\section{Limits and scaling of the heat dissipated in ramp-driven charging}

A bus line is modelled as one capacitance $C$, initially uncharged, in series with a constant resistance $R$. The supply voltage is $Vt/T$ for $0\le t\le T$ and stays at $V$ afterwards. The hold lasts until the current has vanished, formally $t\to\infty$, and this limit is taken before any limit in $R$, $C$ or $T$. The energy $E$ is the heat produced in $R$ over the whole process. With
\begin{equation}
\tau=RC,\qquad r=\frac{\tau}{T},\qquad x=\frac1r=\frac{T}{\tau},
\end{equation}
the result whose limits are studied here is
\begin{equation}
E=CV^2\,r\left[1-r\left(1-e^{-1/r}\right)\right].
\label{eq:main}
\end{equation}

\subsection{Dimensional analysis}

Take voltage, charge and time as base dimensions. A product $V^aC^bR^cT^d$ has voltage exponent $a-b+c$, charge exponent $b-c$ and time exponent $c+d$. It is dimensionless if $a=0$, $b=c$ and $d=-c$, so every dimensionless product is a power of $r$. Since $CV^2$ is an energy,
\begin{equation}
E=CV^2\,\varphi(x).
\label{eq:dim}
\end{equation}
At fixed $R$, $C$ and $T$ the heat is therefore proportional to $V^2$ for all $V$, and the voltage has no crossover of its own. The other three parameters share the crossovers of $\varphi$.

\subsection{The scaling function}

During the ramp, differentiating the loop equation gives $\tau\,di/dt+i=CV/T$ with $i(0)=0$, hence
\begin{equation}
i(t)=\frac{CV}{T}\left(1-e^{-t/\tau}\right),\qquad 0\le t\le T.
\end{equation}
With $q=e^{-1/r}$, the heat produced during the ramp is
\begin{equation}
E_1=\int_0^T Ri^2\,dt=CV^2\left[r-2r^2(1-q)+\tfrac12r^2(1-q^2)\right].
\end{equation}
During the hold the current decays from $i(T)$ as $e^{-(t-T)/\tau}$, which adds
\begin{equation}
E_2=\tfrac12R\tau\,i(T)^2=\tfrac12CV^2r^2(1-q)^2.
\end{equation}
Because $(1-q^2)+(1-q)^2=2(1-q)$, the sum $E_1+E_2$ is Eq.~(\ref{eq:main}). In terms of $x$,
\begin{equation}
\varphi(x)=\frac{x-1+e^{-x}}{x^2}=\int_0^1(1-u)\,e^{-xu}\,du .
\label{eq:phi}
\end{equation}
The integral shows that $\varphi$ falls monotonically with $x$: at fixed $R$, $C$ and $V$, a longer ramp dissipates less.

\subsection{Fast and slow regimes}

For a fast ramp, $x\ll1$, expanding the exponential under the integral gives
\begin{equation}
\varphi=\frac12-\frac{x}{6}+\frac{x^2}{24}-\cdots,\qquad
E=\frac{CV^2}{2}-\frac{V^2T}{6R}+\frac{V^2T^2}{24R^2C}-\cdots .
\label{eq:fast}
\end{equation}
The leading term is the heat of a sudden step, which does not depend on $R$. For a slow ramp, $x\gg1$, the first form in Eq.~(\ref{eq:phi}) gives
\begin{equation}
\varphi=\frac1x-\frac1{x^2}+\frac{e^{-x}}{x^2},\qquad
E=\frac{RC^2V^2}{T}-\frac{R^2C^3V^2}{T^2}+\frac{R^2C^3V^2}{T^2}\,e^{-T/RC}.
\label{eq:slow}
\end{equation}
The series in powers of $1/x$ ends after two terms, and the remainder is exponentially small. Equation~(\ref{eq:phi}) also yields $\varphi<1/2$ and $\varphi<1/x$ for $x>0$, so both leading laws overestimate the heat.

The regimes of the individual parameters, with the others fixed, follow directly:
\begin{itemize}
\item \emph{Ramp duration.} For small $T$ the heat starts at $CV^2/2$ and falls linearly with slope $-V^2/(6R)$. For large $T$ it falls as $1/T$, with relative correction $-RC/T$.
\item \emph{Resistance.} For small $R$ the heat rises linearly, with relative correction $-RC/T$. For large $R$ it saturates at $CV^2/2$, and the deficit is $V^2T/(6R)$ to leading order.
\item \emph{Capacitance.} For small $C$ the heat rises as $C^2$, with relative correction $-RC/T$. For large $C$ it approaches the line $CV^2/2-V^2T/(6R)$. The offset from the step law then tends to a constant, while its relative size vanishes as $1/C$.
\end{itemize}

A different voltage scaling appears if the slew rate $S=V/T$ is held fixed instead of $T$. Then $x=V/(SRC)$ and
\begin{equation}
E=C(SRC)^2\left(x-1+e^{-x}\right).
\end{equation}
For small $V$ this is $CV^2/2$ with relative correction $-V/(3SRC)$. For large $V$ it becomes linear, $E\simeq SRC^2V-S^2R^2C^3$.

\subsection{Crossovers}

The two leading laws meet where $1/2=1/x$, that is, at
\begin{equation}
T=2RC .
\end{equation}
There $\varphi=(1+e^{-2})/4$, which is 0.568 of the common value $1/2$ of the two laws.

The crossover between the two leading laws is shown by plotting $\varphi=E/(CV^2)$ against $x=T/RC$ on logarithmic axes, where one curve holds for all values of $R$, $C$, $T$ and $V$. The full result lies below both laws and passes smoothly from the step law to the slow law, with a clear gap below their intersection at $x=2$.

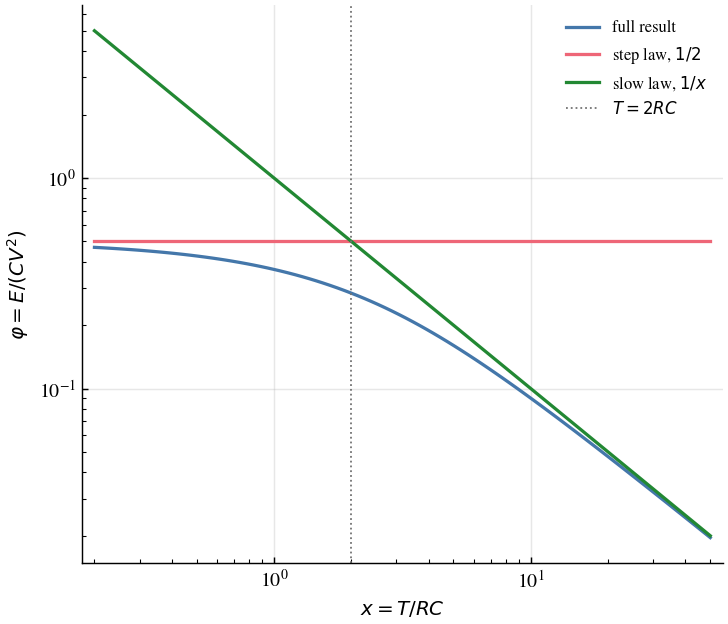

A second measure is the local exponent
\begin{equation}
s(x)=-\frac{d\ln\varphi}{d\ln x}=2-\frac{x(1-e^{-x})}{x-1+e^{-x}} .
\end{equation}
Under small relative changes of the parameters, $E$ varies as $V^2C^{1+s}R^{s}T^{-s}$. The exponent behaves as $s\simeq x/3$ for small $x$ and as $s\simeq1-1/(x-1)$ for large $x$. The midpoint $s=1/2$ requires
\begin{equation}
g(x)=\frac{x-3}{2}+\left(x+\frac32\right)e^{-x}=0 .
\end{equation}
Here $g(0)=g'(0)=0$ and $g''=(x-\frac12)e^{-x}$. Thus $g'$ first becomes negative and later rises to $1/2$, so $g$ has one positive root. It lies at $x=$ 2.15.

A third measure is the accuracy of each leading law. The relative excess of the step law over $E$ is $1/(2\varphi)-1$, which increases with $x$. That of the slow law is $1/(x\varphi)-1$, which decreases with $x$. For a chosen tolerance of 10\%, the step law suffices for $x<$ 0.293 and the slow law for $x>$ 11.0. Between these bounds the full function is needed to meet the tolerance with a single expression of this set.

\subsection{Numbers for a bus line}

Take $C=$ 1 pF, $R=$ 500 $\Omega$, $T=$ 5 ns and an assumed swing $V=$ 1 V. Then $\tau=$ 0.500 ns, $r=$ 0.100 and $x=$ 10. The energies of this model are:
\begin{center}
\begin{tabular}{lr}
Quantity & Energy (fJ)\\
\hline
Full result, Eq.~(\ref{eq:main}) & 90.0\\
Part produced during the ramp, $E_1$ & 85.0\\
Part produced during the hold, $E_2$ & 5.00\\
Step law, $CV^2/2$ & 500\\
Slow law, $RC^2V^2/T$ & 100\\
Slow law with first correction & 90\\
\end{tabular}
\end{center}
The ramp reduces the heat by a factor of 5.56 relative to a sudden step. The slow law is 11.1\% too high, which exceeds the tolerance chosen above. With its first correction it is too low by 5.0 parts per million.

Varying one parameter at a time from this point, the leading laws meet at
\begin{center}
\begin{tabular}{lll}
Varied parameter & Crossover & Value\\
\hline
$T$ & $2RC$ & 1 ns\\
$R$ & $T/(2C)$ & 2.50 k$\Omega$\\
$C$ & $T/(2R)$ & 5 pF\\
$V$ at fixed $S$ & $2SRC$ & 0.200 V\\
\end{tabular}
\end{center}
The fixed slew rate in the last row is $S=$ 0.200 V/ns. The setting lies on the slow side of all four crossovers. Its local exponent is $s=$ 0.889, so the heat varies locally as $T^{-s}$ and as $C^{1+s}$. Doubling the ramp duration lowers the heat to 47.5 fJ, a factor of 0.528 instead of the factor $1/2$ of the slow law.